\section*{Ligand-loss yield of a slowing electron}

\subsection*{Premises}

An electron of kinetic energy $E_0$ slows down in an antimony phenyl carboxylate film. A \emph{ligand loss} is the removal of one carboxylate ligand from its antimony atom. The yield $Y$ is the mean number of losses caused by this electron. The film is represented by a model:
\begin{itemize}
\item It is homogeneous and the electron stays inside. The ligand number density $n$ is constant (no depletion).
\item The coordinate $x$ is length along the trajectory. Elastic deflections cost no energy and so do not enter.
\item Losses occur at the rate $n\sigma(E)$ per unit path. The cross section $\sigma$ vanishes for $E\le E_{\rm th}$, with $0<E_{\rm th}<E_0$.
\item The stopping power $S(E)>0$ is the mean energy lost per unit path through all channels, ligand loss included.
\item Losses caused by secondary electrons are not counted.
\end{itemize}

\subsection*{General statement}

Continuous slowing down: the energy follows $dE/dx=-S(E)$ without fluctuation, and losses are independent random events along the path. Crossing an energy interval $dE$ takes a path $dE/S$, so
\begin{equation}\label{eq:general}
Y=n\int_{E_{\rm th}}^{E_0}\frac{\sigma(E)}{S(E)}\,dE .
\end{equation}
Take $\sigma$ constant above threshold and $S=S_0(E/E_0)^q$. With $t=E/E_0$ the integral becomes $(n\sigma E_0/S_0)\int t^{-q}\,dt$, taken from $E_{\rm th}/E_0$ to $1$:
\begin{equation}\label{eq:power}
Y=\frac{n\sigma E_0}{S_0}\,\frac{1-(E_{\rm th}/E_0)^{1-q}}{1-q},\qquad q\ne1 .
\end{equation}
For $q=1$, which is also the limit of \eqref{eq:power},
\begin{equation}\label{eq:log}
Y=\frac{n\sigma E_0}{S_0}\ln\frac{E_0}{E_{\rm th}} .
\end{equation}
Independent events on a fixed path give a Poisson count: $m$ losses have probability $e^{-Y}Y^m/m!$, and the variance is $Y$.

\subsection*{Three-level model}

Replace the continuous descent by random jumps. Two steps are the fewest that let the stopping power differ between two energies. The levels are
\begin{equation}
E_j=E_0-j\Delta,\qquad j=0,1,2,\qquad \Delta=\frac{E_0-E_{\rm th}}{2}.
\end{equation}
On level $j=0,1$ the inelastic mean free path is $\lambda_j$. Each collision lowers the energy by $\Delta$, through one of two channels: ligand loss, at rate $n\sigma_j$, or any other excitation, at rate $1/\lambda_j-n\sigma_j$. Non-negative rates require $n\sigma_j\lambda_j\le1$. Counting ends on level $2$, where $E_2=E_{\rm th}$.

The probabilities $P_j(x)$ of being on level $j$ obey
\begin{equation}\label{eq:rate}
\frac{dP_0}{dx}=-\frac{P_0}{\lambda_0},\qquad
\frac{dP_1}{dx}=\frac{P_0}{\lambda_0}-\frac{P_1}{\lambda_1},
\end{equation}
with $P_0(0)=1$, $P_1(0)=0$ and $P_2=1-P_0-P_1$. The solution is
\begin{equation}
P_0=e^{-x/\lambda_0},\qquad
P_1=\frac{\lambda_1}{\lambda_1-\lambda_0}\left(e^{-x/\lambda_1}-e^{-x/\lambda_0}\right).
\end{equation}
For $\lambda_1=\lambda_0$ the limit is $P_1=(x/\lambda_0)e^{-x/\lambda_0}$. In either case $\int_0^\infty P_j\,dx=\lambda_j$ for $j=0,1$: each of these levels is visited once, for a mean path $\lambda_j$. Hence the yield is
\begin{equation}\label{eq:ladder}
Y_2=n\int_0^\infty(\sigma_0P_0+\sigma_1P_1)\,dx=n\sigma_0\lambda_0+n\sigma_1\lambda_1 ,
\end{equation}
where the subscript on $Y$ counts the steps.

The mean energy is $\langle E\rangle=E_{\rm th}+2\Delta P_0+\Delta P_1$. By \eqref{eq:rate},
\begin{equation}
\frac{d\langle E\rangle}{dx}=-s_0P_0-s_1P_1,\qquad s_j=\frac{\Delta}{\lambda_j},
\end{equation}
so $s_j$ is the stopping power on level $j$. Eliminating $\lambda_j$ from \eqref{eq:ladder} gives
\begin{equation}\label{eq:stair}
Y_2=n\sum_{j=0}^{1}\frac{\sigma_j}{s_j}\,\Delta .
\end{equation}
This is \eqref{eq:general} for the staircase functions $\sigma=\sigma_j$ and $S=s_j$ on $E_{j+1}<E\le E_j$. No expansion in $\Delta$ was made.

\subsection*{Matching to the power law}

Set $\sigma_j=\sigma$. Choose each mean free path equal to the path that continuous slowing down needs for the same step:
\begin{equation}\label{eq:match}
\lambda_j=\int_{E_{j+1}}^{E_j}\frac{dE}{S(E)}
=\frac{E_0}{S_0}\,\frac{(E_j/E_0)^{1-q}-(E_{j+1}/E_0)^{1-q}}{1-q}.
\end{equation}
For $q=1$ this reads $\lambda_j=(E_0/S_0)\ln(E_j/E_{j+1})$. Equivalently, $s_j$ is the harmonic mean of $S$ over the step. Call this the \emph{matched} ladder. In $\lambda_0+\lambda_1$ the terms in $E_1$ cancel:
\begin{equation}
Y_2=n\sigma(\lambda_0+\lambda_1)
=\frac{n\sigma E_0}{S_0}\,\frac{1-(E_{\rm th}/E_0)^{1-q}}{1-q}=Y .
\end{equation}
Three matched levels thus give \eqref{eq:power} exactly. With $N$ steps of size $\Delta=(E_0-E_{\rm th})/N$, each level above threshold is again visited once and the sum telescopes in the same way, so $Y_N=Y$.

A second choice, the \emph{sampled} ladder, takes $s_j=S(E_j)$ at the top of each step. Its yield is
\begin{equation}\label{eq:sampled}
\tilde Y_N=\frac{n\sigma\Delta}{S_0}\sum_{j=0}^{N-1}\left(\frac{E_0}{E_j}\right)^{q}.
\end{equation}
For $q=0$ the two ladders coincide. For $q>0$, $1/S$ falls with rising energy, so the integral in \eqref{eq:match} lies between $\Delta/S(E_j)$ and $\Delta/S(E_{j+1})$. Summing over the steps,
\begin{equation}\label{eq:bound}
0<Y-\tilde Y_N<B_N,\qquad
B_N=\frac{n\sigma\Delta}{S_0}\left[\left(\frac{E_0}{E_{\rm th}}\right)^{q}-1\right].
\end{equation}
Since $B_N\propto1/N$, the sampled yield converges to $Y$ from below.

\subsection*{Distribution of the count}

The collision on level $j$ removes a ligand with probability $p_j=n\sigma\lambda_j$, the ratio of the loss rate to the total rate. Both channels lead to the same next level, so the outcomes of successive collisions are independent. For three levels the probabilities $W_m$ of $m$ losses are
\begin{equation}\label{eq:counts}
W_0=(1-p_0)(1-p_1),\qquad W_1=p_0+p_1-2p_0p_1,\qquad W_2=p_0p_1 .
\end{equation}
For $N$ matched steps the variances $p_j(1-p_j)$ add:
\begin{equation}\label{eq:var}
\mathrm{Var}\,m=Y-\sum_{j=0}^{N-1}p_j^2<Y .
\end{equation}
Let $S_{\min}$ be the least value of $S$ between $E_{\rm th}$ and $E_0$. Then $p_j\le n\sigma\Delta/S_{\min}$, and $\sum_jp_j^2\le Yn\sigma\Delta/S_{\min}$ tends to zero as $N\to\infty$ at fixed $\sigma$ and $S$. For $0\le z\le1$ the generating function then obeys
\begin{equation}
\ln\langle z^m\rangle=\sum_{j=0}^{N-1}\ln\left[1+p_j(z-1)\right]\;\longrightarrow\;Y(z-1),
\end{equation}
which is the Poisson law of continuous slowing down.

\subsection*{Numbers}

Take $E_0=15$~eV. The assumed parameters are $E_{\rm th}=5$~eV, $n=4\,\mathrm{nm^{-3}}$, $\sigma=0.02\,\mathrm{nm^2}$, $S_0=5$~eV/nm and $q=2$. All results below belong to the model, not to the material.

The step is $\Delta=5.0$~eV and the middle level is $E_1=10.0$~eV. The rates are non-negative, because $n\sigma\Delta=0.400$~eV/nm is below $S_{\min}=0.556$~eV/nm. The prefactor is $n\sigma E_0/S_0=0.240$, and \eqref{eq:power} gives
\begin{equation}
Y=0.480\ \text{losses per electron}.
\end{equation}
The matched ladder has $p_0=0.120$ and $p_1=0.360$, whose sum is the same number. The lower step supplies 75\% of the yield: its stopping power is smaller, so its path is longer.

The gap between the continuous yield $Y$, which every matched ladder reproduces, and the sampled yields $\tilde Y_N$ of \eqref{eq:sampled} opens from zero at $q=0$ and widens as $q$ grows. The curves show these yields against $q$ for $N=2$, $4$, $8$ and $16$, with $E_0$, $E_{\rm th}$, $n$, $\sigma$ and $S_0$ fixed at the values above. Sampling $S$ at the top of each step underestimates the path for $q>0$, so the sampled curves approach $Y$ from below as the ladder is refined.

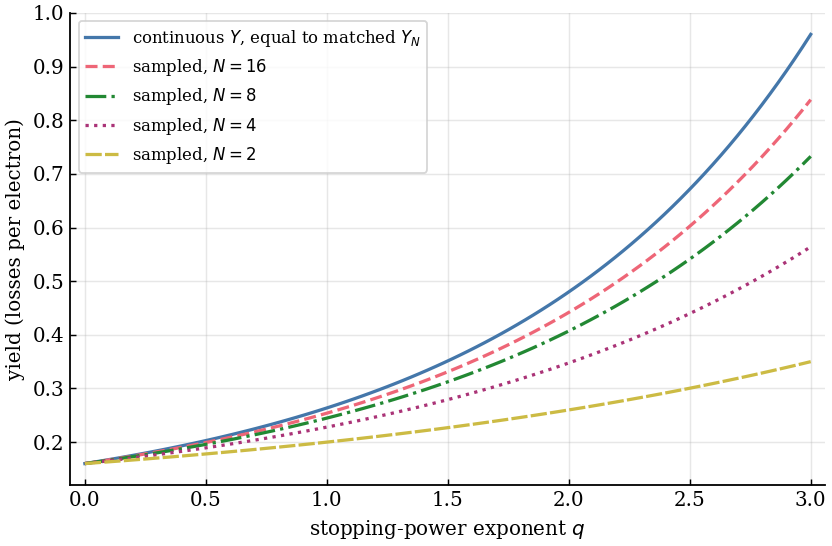

Varying $q$ with the other parameters fixed gives the following, with $Y$ from \eqref{eq:power} or \eqref{eq:log}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$q$ & $\lambda_0$ (nm) & $\lambda_1$ (nm) & $Y_2$ (matched) & $Y$ (continuous) & $\tilde Y_2$ (sampled)\\
\hline
0 & 1 & 1 & 0.160 & 0.160 & 0.160\\
1 & 1.22 & 2.08 & 0.264 & 0.264 & 0.200\\
2 & 1.50 & 4.50 & 0.480 & 0.480 & 0.260\\
\hline
\end{tabular}
\end{center}

For $q=2$, refining the ladder illustrates \eqref{eq:bound} and \eqref{eq:var}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$N$ & $\tilde Y_N$ & $Y-\tilde Y_N$ & $B_N$ & $\mathrm{Var}\,m/Y$ (matched)\\
\hline
2 & 0.260 & 0.220 & 0.640 & 0.700\\
4 & 0.348 & 0.132 & 0.320 & 0.834\\
8 & 0.407 & 0.073 & 0.160 & 0.914\\
16 & 0.442 & 0.038 & 0.080 & 0.957\\
\hline
\end{tabular}
\end{center}

For the three matched levels, \eqref{eq:counts} gives $W_0=0.563$, $W_1=0.394$ and $W_2=0.0432$. The Poisson law with the same mean gives 0.619 for no loss, 0.297 for one loss and 0.0842 for two or more. The three-level model therefore shares the mean yield of continuous slowing down, but has a smaller variance and a smaller probability that the electron removes no ligand.